# The fixed-eigenvalue assumption in the classic choice of $\alpha$

The classic condition for the regularisation parameter of a maximum entropy continuation, $-2\alpha S=\sum_i\lambda_i/(\alpha+\lambda_i)$, follows from a differentiation in which the eigenvalues $\lambda_i$ are held fixed. They are built from the spectrum, and the spectrum depends on $\alpha$. This section finds the term that the fixed eigenvalues discard and evaluates it for a model with a Mott gap.

## Conventions and the solution at fixed $\alpha$

The spectrum is a vector of positive weights $A_i$ on $N$ frequencies, $D_i$ is the default model, and the data $G$ have the covariance matrix $C$. With

$$S=\sum_i\left[A_i-D_i-A_i\ln\frac{A_i}{D_i}\right],\qquad \chi^2=(G-KA)^TC^{-1}(G-KA),$$

the solution at fixed $\alpha$ maximises $Q=\alpha S-\chi^2/2$. Since $\partial S/\partial A_i=-\ln(A_i/D_i)$, stationarity reads

$$\alpha u=K^TC^{-1}(G-KA),\qquad u_i=\ln\frac{A_i}{D_i}. \tag{1}$$

Hence $A_i=D_ie^{u_i}$, and $u$ lies in the range of $K^T$, which is the singular space of $K$.

Let $M=K^TC^{-1}K$, and let $\Lambda=\sqrt A\,M\sqrt A$, where $\sqrt A$ is the diagonal matrix of the $\sqrt{A_i}$. The eigenvalues of $\Lambda$ at the solution of (1) are the $\lambda_i$.

## Where the assumption enters

The entropic prior is $e^{\alpha S}$ with the measure $\prod_i dA_i/\sqrt{A_i}$, normalised at each $\alpha$. The prior of $\alpha$ is flat in $\ell=\ln\alpha$, and the posterior density in $\ell$ is maximised. Both integrals over $A$, the normalisation and the posterior, are taken in Gaussian approximation about their maxima.

In the coordinates $x_i=2\sqrt{A_i}$ the measure is flat. The matrix of second derivatives is $-\alpha\mathbb 1$ for $\alpha S$ at $A=D$, and $-(\alpha\mathbb 1+\Lambda)$ for $Q$ at the solution of (1). Up to a constant, the logarithm of the posterior is therefore

$$L(\ell)=\alpha S-\frac{\chi^2}{2}+\frac12\left[N\ln\alpha-\ln\det(\alpha\mathbb 1+\Lambda)\right]. \tag{2}$$

$L$ depends on $\ell$ explicitly and through the solution $A(\ell)$. For the first two terms the implicit part vanishes, because $Q$ is stationary in $A$. Their derivative is $\alpha S$.

The determinant is not stationary in $A$. If $\Lambda$ is nevertheless held fixed, its contribution is

$$\frac12\left[N-\sum_i\frac{\alpha}{\alpha+\lambda_i}\right]=\frac12\sum_i\frac{\lambda_i}{\alpha+\lambda_i},$$

and $dL/d\ell=0$ becomes the classic condition. The assumption enters at this one step.

## The discarded term

Let a dot denote $d/d\ell$ along the solutions of (1). Differentiating (1) gives $\alpha u+\alpha\dot u=-MA\dot u$, where $A$ now stands for the diagonal matrix of the weights. Thus

$$\dot u=-\left(\mathbb 1+\frac{MA}{\alpha}\right)^{-1}u,
\qquad\text{or}\qquad
\sqrt A\,\dot u=-\alpha(\alpha\mathbb 1+\Lambda)^{-1}\sqrt A\,u. \tag{3}$$

An eigenvector of $\Lambda$ responds with the factor $\alpha/(\alpha+\lambda_i)$. Directions that the data determine well, $\lambda_i\gg\alpha$, respond weakly.

Since $\dot A_i=A_i\dot u_i$, the matrix $\Lambda$ changes at the rate $\dot\Lambda=\frac12(U\Lambda+\Lambda U)$ with $U=\mathrm{diag}(\dot u_i)$. Define

$$R=\Lambda(\alpha\mathbb 1+\Lambda)^{-1},\qquad \operatorname{tr}R=\sum_i\frac{\lambda_i}{\alpha+\lambda_i}.$$

Because $\Lambda$ commutes with $(\alpha\mathbb 1+\Lambda)^{-1}$, the implicit part of the derivative of $\ln\det(\alpha\mathbb 1+\Lambda)$ is

$$\operatorname{tr}\left[(\alpha\mathbb 1+\Lambda)^{-1}\dot\Lambda\right]=\sum_iR_{ii}\dot u_i\equiv\Gamma .$$

The stationarity condition of (2) is then

$$-2\alpha S=\sum_i\frac{\lambda_i}{\alpha+\lambda_i}-\Gamma=\sum_iR_{ii}(1-\dot u_i). \tag{4}$$

The number of well-determined directions is reduced by $\Gamma$ when the relevant weights grow with $\alpha$, and raised when they shrink.

To first order in $\Gamma$ the shift of $\ell$ follows from the function $\Phi(\ell)=-2\alpha S-\operatorname{tr}R$. The classic solution has $\Phi=0$ and the full one has $\Phi+\Gamma=0$, so that

$$\delta\ell=-\frac{\Gamma}{\dot\Phi}, \tag{5}$$

with both quantities taken at the classic solution.

## One datum

For a single datum $g$ with standard deviation $\sigma$ and kernel $K_i$, the singular space has one dimension and $u_i=bK_i$. Define the moments $m_p=\sum_iK_i^pA_i$. Equation (1) and the one nonzero eigenvalue become

$$\alpha=\frac{g-m_1}{\sigma^2b},\qquad \lambda=\frac{m_2}{\sigma^2},\qquad r=\frac{\lambda}{\alpha+\lambda}.$$

The number $b$ thus labels the solutions, and $\alpha$ is an explicit function of it. Equation (3) reduces to $\dot b=-(1-r)b$. The diagonal of $R$ is $R_{ii}=rA_iK_i^2/m_2$, which gives

$$\Gamma=-r(1-r)\,b\,\frac{m_3}{m_2}. \tag{6}$$

For $0\le K_i\le1$ the ratio $m_3/m_2$ is at most 1, and $r(1-r)$ is at most $1/4$. Hence $|\Gamma|\le|b|/4$.

The slope needed in (5) follows from two derivatives:

$$\dot S=-\sum_iu_iA_i\dot u_i=(1-r)b^2m_2,\qquad \dot r=(1-r)(\Gamma-r).$$

With $-2\alpha S=r$ at the classic solution,

$$\dot\Phi=r-(1-r)\left(2\alpha b^2m_2+\Gamma-r\right). \tag{7}$$

The limit of small errors is explicit when the datum can be fitted by a finite $b_0\neq0$ with $m_1(b_0)=g$. As $\sigma\to0$, $r\to1$ and the classic condition gives $\alpha\to-1/(2S)$. Then $1-r\to\alpha\sigma^2/m_2$, and

$$\Gamma\to\sigma^2\,\frac{b_0m_3}{2Sm_2^2},\qquad \delta\ell\to-\Gamma, \tag{8}$$

with $S$ and the moments taken at $b_0$. The correction to $\ln\alpha$ vanishes as $\sigma^2$. The spectrum changes by $\delta\ln A_i=K_i\,\delta b$ with $\delta b=-(1-r)b\,\delta\ell$. This carries a second factor $1-r$ and vanishes as $\sigma^4$.

## Size for a Mott gap

The temperature is set to the Néel temperature of NiO, 523 K (compiled value, Fischer 2009). The spectrum, the datum and its errors belong to a model of a Mott insulator, so the results below are the model's.

The model spectrum is even in $\omega$, measured from the middle of the gap. It has an assumed gap of 4 eV. Above the gap lies a flat upper Hubbard band of assumed width 2 eV that carries the weight $1/2$. With $\hbar=1$, $\beta=1/(k_BT)$ and the sign convention $G(\tau)>0$, folding the negative frequencies onto the positive ones gives the kernel

$$K(\omega)=\frac{e^{-\tau\omega}+e^{-(\beta-\tau)\omega}}{1+e^{-\beta\omega}},\qquad \omega>0 .$$

It satisfies $0<K\le1$, because $(1-e^{-\tau\omega})(1-e^{-(\beta-\tau)\omega})\ge0$ for $0\le\tau\le\beta$.

The grid consists of the midpoints of 40 cells of width 0.2 eV. The default is flat on this grid and also has the weight $1/2$, so it has no gap. The sum rule for the total weight is not imposed on the reconstruction. The datum is the model's own value at the assumed imaginary time $\tau=$ 1 eV$^{-1}$, $g=$ 0.0292, to which no random deviation is added. The default alone would give 0.0626. The datum therefore demands less weight at low frequency, and $b$ is negative.

The steps of the calculation are these:

1. Express $\alpha$, $r$ and $S$ through $b$.
2. Solve $-2\alpha S=r$ for the classic solution.
3. Evaluate $\Gamma$ from (6) and $\delta\ell$ from (5) and (7).
4. Solve $-2\alpha S=r-\Gamma$ for the full solution, as a check on the first order.

The table gives the result for three assumed standard deviations of the datum.

| $\sigma$ | classic $\alpha$ | $r$ | $\Gamma$ | $\delta\ln\alpha$, first order | $\delta\ln\alpha$, full |
|---|---|---|---|---|---|
| 0.002 | 20.6 | 0.992 | 0.00759 | −0.00767 | −0.00764 |
| 0.005 | 21.0 | 0.955 | 0.0416 | −0.0444 | −0.0436 |
| 0.01 | 22.4 | 0.847 | 0.112 | −0.144 | −0.140 |

The sign follows from (6). Since $b<0$, a larger $\alpha$ lets weight return to low frequencies, so $\lambda$ grows with $\alpha$ and $\Gamma$ is positive. The slope $\dot\Phi$ is positive in all three cases, and the full condition therefore selects a smaller $\alpha$ than the classic one.

Step 4, the check of the first order against the full solution, is plotted as a function of $\sigma$ together with the limit (8), at fixed $\tau=$ 1 eV$^{-1}$, $T=$ 523 K and a gap of 4 eV. The first-order shift stays close to the full one throughout, while the quadratic limit increasingly overstates the reduction of $\ln\alpha$ as $\sigma$ grows. At $\sigma=$ 0.01 the limit gives −0.195, compared with −0.140 for the full solution.

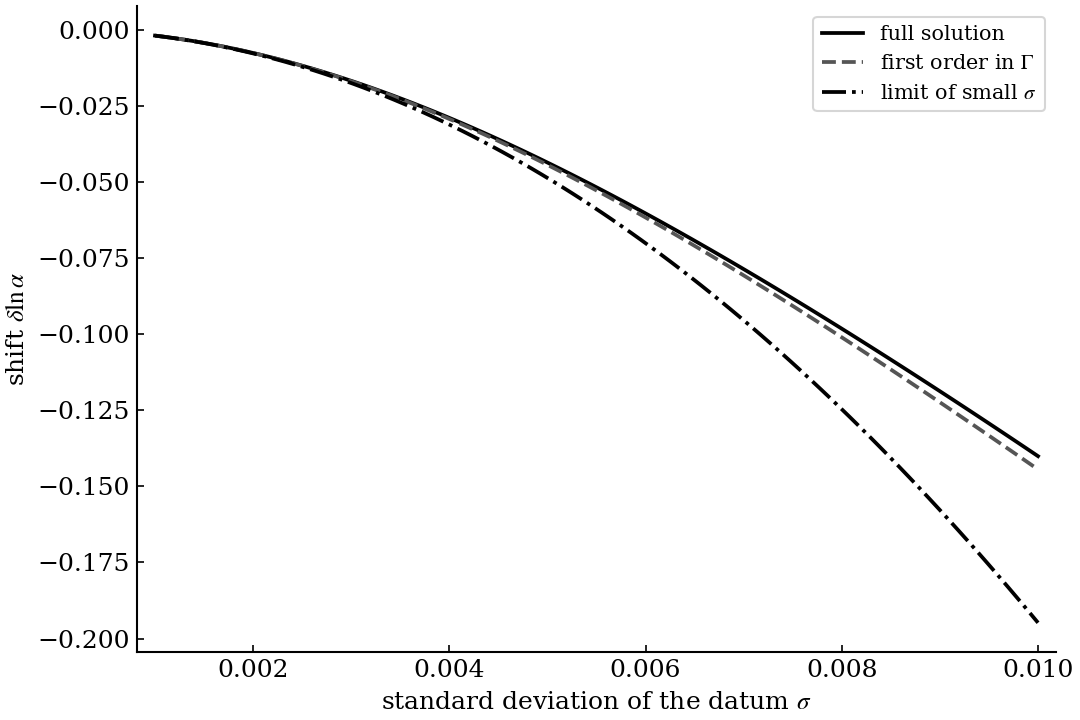

The effect on the gap is read from the weight that the reconstruction leaves between zero frequency and the lower edge of the Hubbard band. The model spectrum has none there, and the default has 0.125.

| $\sigma$ | weight in the gap, classic | weight in the gap, full | relative change in % |
|---|---|---|---|
| 0.002 | 0.0633 | 0.0632 | −0.00358 |
| 0.005 | 0.0648 | 0.0647 | −0.114 |
| 0.01 | 0.0697 | 0.0690 | −1.08 |

The smaller $\alpha$ moves the reconstruction further from the gapless default and removes weight from the gap. At the largest of the three errors, releasing the eigenvalues lowers $\alpha$ by 13.1 % and the weight in the gap by 1.08 %. The second change is the smaller one.